\section{The sharp-interface assumption in the tail correction to the surface tension}

\subsection{Model and premises}

Liquid N$_2$ is represented here by a classical fluid of rigid molecules, each carrying two identical sites a distance $\ell$ apart. Sites on different molecules interact through the 12--6 potential
\begin{equation}
\phi(r)=4\varepsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r}\right)^{6}\right],
\qquad C_6=4\varepsilon\sigma^6 ,
\end{equation}
which is cut off at a site--site distance $r_c$. The number of sites is $N$, and $\rho$ denotes twice the number density of molecular centres, so that it equals the site density in a uniform fluid. For two molecules, $\mathbf R$ is the vector between the centres and $\mathbf r=\mathbf R+\mathbf b$ the vector between one site of each; $\mathbf b$ is the difference of the offsets of the two sites from their centres.

A tail correction is defined as the part of an average that comes from site pairs with $r>r_c$ in a prescribed state of the fluid: the densities, the interfacial profile and the correlations at shorter range are held fixed. The closed forms of the corrections rest on three premises.
\begin{enumerate}
\item[(i)] For a site pair with $r\ge r_c$ the two molecules are uncorrelated, so that their joint distribution is the product of the one-molecule distributions ($g=1$).
\item[(ii)] The molecular axes are distributed isotropically at every position.
\item[(iii)] The interface is sharp: across a plane, the density of sites steps from its liquid to its vapour value.
\end{enumerate}
We keep (i) and (ii) and drop (iii).

The virial of rigid molecules contains $\mathbf R\cdot\mathbf r\,\phi'(r)/r$. In a uniform fluid $\mathbf b$ averages to zero at fixed $\mathbf r$, by (i) and (ii), so $\mathbf R\cdot\mathbf r$ may be replaced by $r^2$. The bulk corrections are therefore
\begin{equation}
\frac{U_{\rm tail}}{N}=2\pi\rho\int_{r_c}^\infty r^2\phi\,dr
=\frac{8\pi}{3}\rho\varepsilon\sigma^3\left[\frac13\left(\frac{\sigma}{r_c}\right)^9-\left(\frac{\sigma}{r_c}\right)^3\right],
\end{equation}
\begin{equation}
P_{\rm tail}=-\frac{2\pi}{3}\rho^2\int_{r_c}^\infty r^3\phi'\,dr
=\frac{32\pi}{9}\rho^2\varepsilon\sigma^3\left[\left(\frac{\sigma}{r_c}\right)^9-\frac32\left(\frac{\sigma}{r_c}\right)^3\right].
\end{equation}
If the potential is set to zero beyond $r_c$ without being shifted, its derivative acquires the term $-\phi(r_c)\,\delta(r-r_c)$. To first order in $\phi(r_c)/k_BT$ this term contributes the impulsive pressure
\begin{equation}
P_{\rm imp}=\frac{2\pi}{3}\rho^2r_c^3\,\phi(r_c).
\end{equation}
Because $P_{\rm imp}$ is part of the pressure of the unshifted model, the amount missing from that pressure is $P_{\rm tail}-P_{\rm imp}=\rho\,U_{\rm tail}/N$. None of these bulk results uses premise (iii), which enters through the surface tension.

\subsection{Where the profile enters}

Consider one planar interface of area $A$ normal to the $z$ axis, with the liquid below it. Let $Z$, $z$ and $b$ be the normal components of $\mathbf R$, $\mathbf r$ and $\mathbf b$, and let the subscript $\parallel$ mark components in the plane. A strain that enlarges the area at fixed volume, carrying the centres along and leaving the bonds and their orientations unchanged, gives the Kirkwood--Buff formula in its molecular form,
\begin{equation}
\gamma=\frac{1}{2A}\left\langle\sum_{i<j}\ \sum_{\text{site pairs}}
\left(\mathbf R_\parallel\cdot\mathbf r_\parallel-2Zz\right)\frac{\phi'(r)}{r}\right\rangle_{\rm thermal},
\label{eq:kb}
\end{equation}
where $i$ and $j$ label molecules. The tail and the impulsive parts follow on replacing $\phi$ by the functions
\begin{equation}
w_{\rm tail}(r)=\phi\bigl(\max(r,r_c)\bigr),\qquad
w_{\rm imp}(r)=\phi(r_c)\,\Theta(r_c-r),
\end{equation}
with $\Theta$ the unit step. Each vanishes at infinity and has the constant value $w_c=\phi(r_c)$ inside the cutoff. Since $w'=0$ for $r<r_c$, premise (i) covers every pair that contributes. We write $\gamma[w]$ for the contribution of either function.

The integration over the plane introduces the energy of a site at a distance $z$ from a sheet of unit areal density,
\begin{equation}
\psi(z)=2\pi\int_{|z|}^\infty r\,w(r)\,dr .
\label{eq:psi}
\end{equation}
At fixed orientations we integrate over $\mathbf r_\parallel$ in place of $\mathbf R_\parallel$. In $\mathbf R_\parallel\cdot\mathbf r_\parallel=r_\parallel^2-\mathbf b_\parallel\cdot\mathbf r_\parallel$ the second term is odd and drops out. With $d^2r_\parallel=2\pi r\,dr$ at fixed $z$, the remaining integrals are
\begin{equation}
\int d^2r_\parallel\,r_\parallel^2\,\frac{w'}{r}=-2\psi(z),\qquad
\int d^2r_\parallel\,z\,\frac{w'}{r}=\psi'(z).
\end{equation}
By (ii), the height of a site above its centre is uniformly distributed between $-\ell/2$ and $\ell/2$. The difference $b$ of two such heights has the triangular density $(\ell-|b|)/\ell^2$ for $|b|\le\ell$, with
\begin{equation}
\langle b\rangle=0,\qquad \langle b^2\rangle=\frac{\ell^2}{6},\qquad \langle b^4\rangle=\frac{\ell^4}{15}.
\label{eq:bmom}
\end{equation}
Let $\bar\psi(Z)$ be the average of $\psi(Z+b)$ over $b$, an even function. The four site pairs contribute equally and turn the product of the two densities of centres into $\rho(Z_1)\rho(Z_2)$. Equation~\eqref{eq:kb} becomes
\begin{equation}
\gamma[w]=-\frac12\int dZ_1\int dZ_2\,\rho(Z_1)\,\rho(Z_2)\,
\frac{d}{dZ}\left[Z\bar\psi(Z)\right],\qquad Z=Z_2-Z_1 .
\label{eq:double}
\end{equation}
The integral over $Z_2$ is taken first.

The kernel in Eq.~\eqref{eq:double} is the second derivative of
\begin{equation}
M(Z)=-\int_Z^\infty t\,\bar\psi(t)\,dt ,
\end{equation}
which is even and vanishes as $|Z|\to\infty$. One integration by parts in $Z_2$ and one in $Z_1$ therefore leave no boundary terms and move the derivatives onto the densities:
\begin{equation}
\gamma[w]=\frac12\int dZ_1\int dZ_2\,\rho'(Z_1)\,\rho'(Z_2)\,M(Z_2-Z_1).
\label{eq:grad}
\end{equation}

We take the profile to be monotonic, with total change $\Delta\rho=\rho_{\rm liq}-\rho_{\rm vap}$. Then $q=-\rho'/\Delta\rho$ is a probability density. Its standard deviation $s$ defines the width of the interface, and its fourth moment is taken to be finite. In Eq.~\eqref{eq:grad}, $Z$ is the difference of two independent heights drawn from $q$. Its distribution is even, whether or not $q$ is symmetric, and
\begin{equation}
\langle Z^2\rangle=2s^2,\qquad \langle Z^4\rangle\equiv m_4 .
\label{eq:zmom}
\end{equation}
Shifting the integration variable in $M$ by $b$ and using $\langle b\rangle=0$ gives the contribution for a profile of any width,
\begin{equation}
\gamma[w]=\frac{(\Delta\rho)^2}{2}\,\bigl\langle M_0(Z+b)-b\,\Psi(Z+b)\bigr\rangle ,
\label{eq:general}
\end{equation}
where the average runs over the independent variables $Z$ and $b$, and
\begin{equation}
M_0(z)=-\int_z^\infty t\,\psi(t)\,dt,\qquad \Psi(z)=\int_0^z\psi(t)\,dt .
\end{equation}

Premise (iii) enters at this point. A step in the density of sites requires both a step in the density of centres and no spread of the sites about their centres, so it sets $Z=b=0$ in Eq.~\eqref{eq:general}. Exchanging the order of integration in $M_0(0)$ and integrating by parts, we find
\begin{equation}
\gamma_{\rm sharp}[w]=-\frac{\pi}{2}(\Delta\rho)^2\int_0^\infty r^3w\,dr
=\frac{\pi}{8}(\Delta\rho)^2\int_0^\infty r^4w'\,dr .
\end{equation}
For the 12--6 tail this is
\begin{equation}
\gamma_{\rm sharp}[w_{\rm tail}]=\gamma_0\left[1-\frac12\left(\frac{\sigma}{r_c}\right)^6\right],
\qquad
\gamma_0=\frac{3\pi C_6(\Delta\rho)^2}{8r_c^2}.
\label{eq:sharp}
\end{equation}
The sharp-interface correction $\gamma_0$ is the part due to the dispersion term $-C_6/r^6$.

\subsection{The first correction}

Because $w$ is constant inside the cutoff, Eq.~\eqref{eq:psi} is a quadratic for $|z|\le r_c$:
\begin{equation}
\psi(z)=\psi_0-\pi w_cz^2,\qquad \psi_0=-\pi\int_0^\infty r^2w'\,dr .
\end{equation}
In the same range, with $z=Z+b$, the quantity averaged in Eq.~\eqref{eq:general} is
\begin{equation}
M_0(z)-b\Psi(z)=M_0(0)+\psi_0\left(\frac{z^2}{2}-bz\right)-\pi w_c\left(\frac{z^4}{4}-\frac{bz^3}{3}\right).
\label{eq:poly}
\end{equation}
It contains no term linear in $|z|$, so the correction begins at second order in the width. The moments \eqref{eq:bmom} and \eqref{eq:zmom} give
\begin{align}
\left\langle\frac{z^2}{2}-bz\right\rangle&=\frac{\Lambda}{2}, &
\Lambda&=2s^2-\frac{\ell^2}{6},\\
\left\langle\frac{z^4}{4}-\frac{bz^3}{3}\right\rangle&=\frac{Q}{4}, &
Q&=m_4+\frac23s^2\ell^2-\frac{\ell^4}{45}.
\end{align}
Averaging the polynomial \eqref{eq:poly} over all $Z$ and $b$, we obtain
\begin{equation}
\gamma[w]=\gamma_{\rm sharp}[w]
-\frac{\pi}{4}(\Delta\rho)^2\Lambda\int_0^\infty r^2w'\,dr
-\frac{\pi}{8}(\Delta\rho)^2w_c\,Q+\mathcal R[w].
\label{eq:expansion}
\end{equation}
The remainder $\mathcal R$ comes from $|Z+b|>r_c$, where the averaged quantity departs from the polynomial.

The second term of Eq.~\eqref{eq:expansion} is the first correction for $s$ and $\ell$ small compared with $r_c$. For the 12--6 tail it reads
\begin{equation}
\delta\gamma_{\rm tail}=-\gamma_0\,\frac{2s^2-\ell^2/6}{r_c^2}
\left[1-\frac45\left(\frac{\sigma}{r_c}\right)^6\right].
\label{eq:first}
\end{equation}
At this order the profile enters through its variance, and two profiles of different shape and equal $s$ have the same correction. For $r_c>\sigma$ the correction is negative when $s>\ell/\sqrt{12}$.

The width and the bond length act with opposite signs. The profile of the sites has variance $s^2+\ell^2/12$, and the term $\langle z^2\rangle$ alone would give $2s^2+\ell^2/6$ in place of $\Lambda$. The strain, however, moves the centres and does not deform the molecules, so the lever arm in Eq.~\eqref{eq:kb} is $\mathbf R$ and not $\mathbf r$. The resulting term $-2\langle bz\rangle=-\ell^2/3$ reverses the sign of the bond contribution.

From here on we keep the dispersion term, $\phi=-C_6/r^6$; the brackets in Eqs.~\eqref{eq:sharp} and \eqref{eq:first} measure what this leaves out. Equation~\eqref{eq:expansion} then gives
\begin{align}
\gamma_{\rm tail}&=\gamma_0\left(1-\frac{\Lambda}{r_c^2}+\frac{Q}{3r_c^4}\right)+\mathcal R[w_{\rm tail}],
\label{eq:tail}\\
\gamma_{\rm imp}&=\frac{\gamma_0}{3}\left(1-\frac{2\Lambda}{r_c^2}+\frac{Q}{r_c^4}\right)+\mathcal R[w_{\rm imp}].
\label{eq:imp}
\end{align}
The relative first correction to the impulsive term is twice that to the tail. As with the pressure, the amount missing from the surface tension of the unshifted model is the difference of the two,
\begin{equation}
\gamma_{\rm tail}-\gamma_{\rm imp}=\frac{2\gamma_0}{3}\left(1-\frac{\Lambda}{2r_c^2}\right)+\mathcal R[w_{\rm tail}-w_{\rm imp}].
\label{eq:net}
\end{equation}
The terms in $Q$ cancel because $w_{\rm tail}-w_{\rm imp}$ vanishes inside the cutoff.

\subsection{The unexpanded tail}

To evaluate the remainder we need the sheet energy at all distances. For the dispersion tail,
\begin{equation}
\psi(z)=-\frac{\pi C_6}{2r_c^4}\times
\begin{cases}
3-2u^2, & |u|\le1,\\
u^{-4}, & |u|>1,
\end{cases}
\qquad u=\frac{z}{r_c}.
\end{equation}
Inserting this in Eq.~\eqref{eq:general}, with $u=(Z+b)/r_c$, gives
\begin{equation}
\frac{\gamma_{\rm tail}}{\gamma_0}=\left\langle W(u)+\frac{b}{r_c}\,V(u)\right\rangle ,
\label{eq:full}
\end{equation}
where $W$ is even, $V$ is odd, and
\begin{equation}
W(u)=\begin{cases}1-u^2+\dfrac{u^4}{3}, & 0\le u\le1,\\[6pt] \dfrac{1}{3u^2}, & u>1,\end{cases}
\qquad
V(u)=\begin{cases}2u-\dfrac{4u^3}{9}, & 0\le u\le1,\\[6pt] \dfrac{16}{9}-\dfrac{2}{9u^3}, & u>1.\end{cases}
\end{equation}

For $\ell=0$ these functions bound the error of the first correction. Both branches of $W$ satisfy $1-u^2\le W\le1$. For $|u|>1$ the polynomial $1-u^2+u^4/3$ exceeds $W$ by $(u^2-1)^3/(3u^2)$, which is positive. Hence, for every monotonic profile and $\ell=0$,
\begin{equation}
1-\frac{2s^2}{r_c^2}\ \le\ \frac{\gamma_{\rm tail}}{\gamma_0}\ \le\
\min\left(1,\ 1-\frac{2s^2}{r_c^2}+\frac{m_4}{3r_c^4}\right).
\end{equation}
In this case the sharp-interface value is an upper bound, and the first correction overstates the reduction by at most $\gamma_0m_4/(3r_c^4)$.

\subsection{Size of the correction in the two-site model}

We assume the model parameters $\varepsilon/k_B=37$~K, $\sigma=0.33$~nm and $\ell=0.11$~nm, and molecular number densities of 17~nm$^{-3}$ in the liquid and 0.1~nm$^{-3}$ in the vapour. For the profile we assume an error function, so that $q$ is Gaussian and $m_4=12s^4$, with an assumed width $s=0.3$~nm. All the values below belong to this model. The parameters give $\Delta\rho=33.8$~nm$^{-3}$ and $\Lambda=0.178$~nm$^2$.

At a cutoff of 1.0~nm the sharp-interface correction is $\gamma_0=3.55$~mN/m. The first correction lowers it by 17.8\%, or 0.63~mN/m. This is the balance of a reduction by 18.0\% from the width and an increase by 0.2\% from the bond length. The term in $Q$ restores 3.3\% of $\gamma_0$.

Quadrature of Eq.~\eqref{eq:full} gives $\gamma_{\rm tail}=3.03$~mN/m, which is 14.6\% below $\gamma_0$. The remainder in Eq.~\eqref{eq:tail} is less than a thousandth of $\gamma_0$ in magnitude. The repulsive term in Eq.~\eqref{eq:sharp} amounts to 0.065\% of $\gamma_0$, so at this cutoff the effect of dropping premise (iii) is more than a hundred times that of the repulsion.

The table repeats the calculation for four cutoffs at the same profile. Its last three columns give $\gamma_{\rm tail}/\gamma_0$ from Eq.~\eqref{eq:tail} through the term in $\Lambda$, from the same equation through the term in $Q$, and from Eq.~\eqref{eq:full}.
\begin{center}
\begin{tabular}{ccccc}
\hline
$r_c$ (nm) & $\gamma_0$ (mN/m) & through $\Lambda$ & through $Q$ & unexpanded\\
\hline
0.8 & 5.55 & 0.722 & 0.802 & 0.796\\
1.0 & 3.55 & 0.822 & 0.855 & 0.854\\
1.5 & 1.58 & 0.921 & 0.927 & 0.927\\
2.0 & 0.888 & 0.956 & 0.958 & 0.958\\
\hline
\end{tabular}
\end{center}
At each of these cutoffs the unexpanded tail lies between the sharp-interface value and the value with the first correction, and it is closer to the latter.

The expansion in Eq.~\eqref{eq:tail} requires a width small compared with the cutoff, and the figure tests it by plotting the same three forms of $\gamma_{\rm tail}/\gamma_0$ against $s$ for the error-function profile, at $r_c=1.0$~nm and $\ell=0.11$~nm. Up to the assumed width of 0.3~nm the expansion through $Q$ follows the unexpanded tail closely, while the first correction alone increasingly overstates the reduction. For wider interfaces both truncations fail: the expansion through $Q$ turns upward near $s=r_c/2$, whereas the unexpanded tail continues to fall.

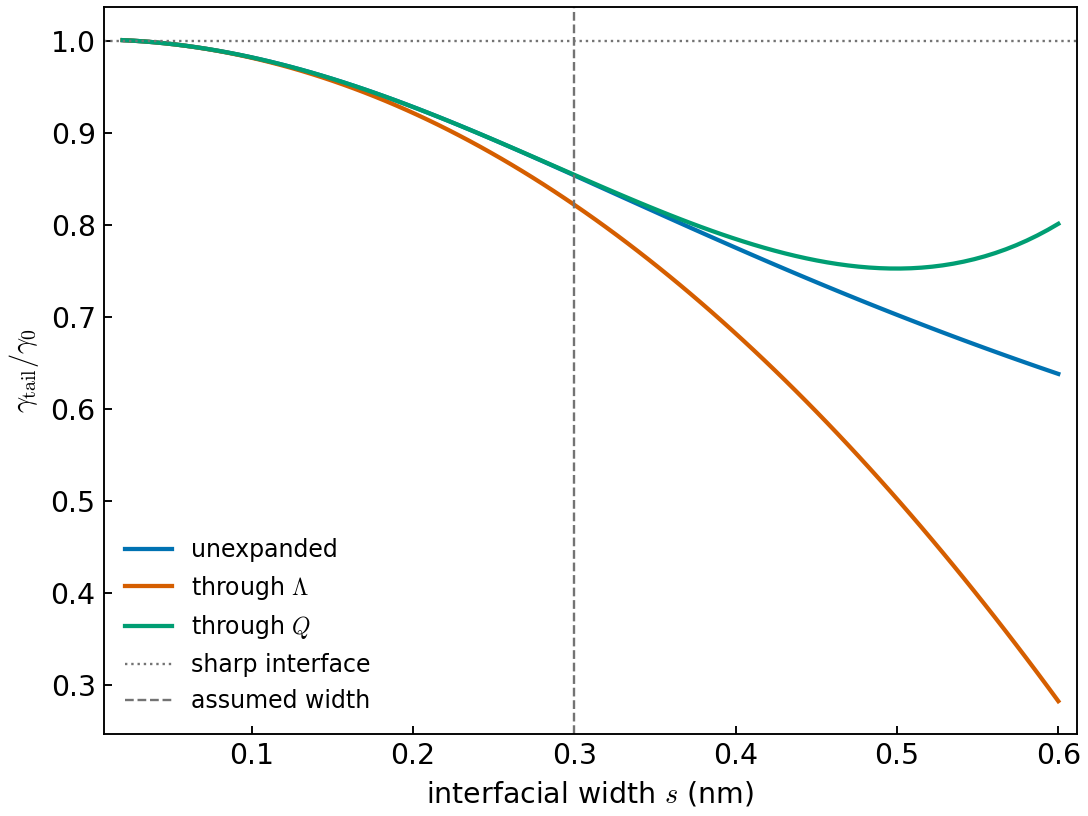

For unshifted truncation at 1.0~nm, the sharp interface gives an impulsive term of 1.18~mN/m, and quadrature of Eq.~\eqref{eq:general} with $w_{\rm imp}$ gives 0.874~mN/m. The amount missing from the unshifted model falls from 2.37~mN/m for a sharp interface to 2.16~mN/m, a reduction of 8.8\%. The first correction in Eq.~\eqref{eq:net} predicts 8.9\%.

While $\gamma_0$ decreases as $r_c^{-2}$, its first correction $-\gamma_0\Lambda/r_c^2$ decreases as $r_c^{-4}$. The correction drops to one per cent of $\gamma_0$ at $r_c=10\sqrt{\Lambda}$, which for the assumed interface is 4.2~nm, or 13 site diameters $\sigma$.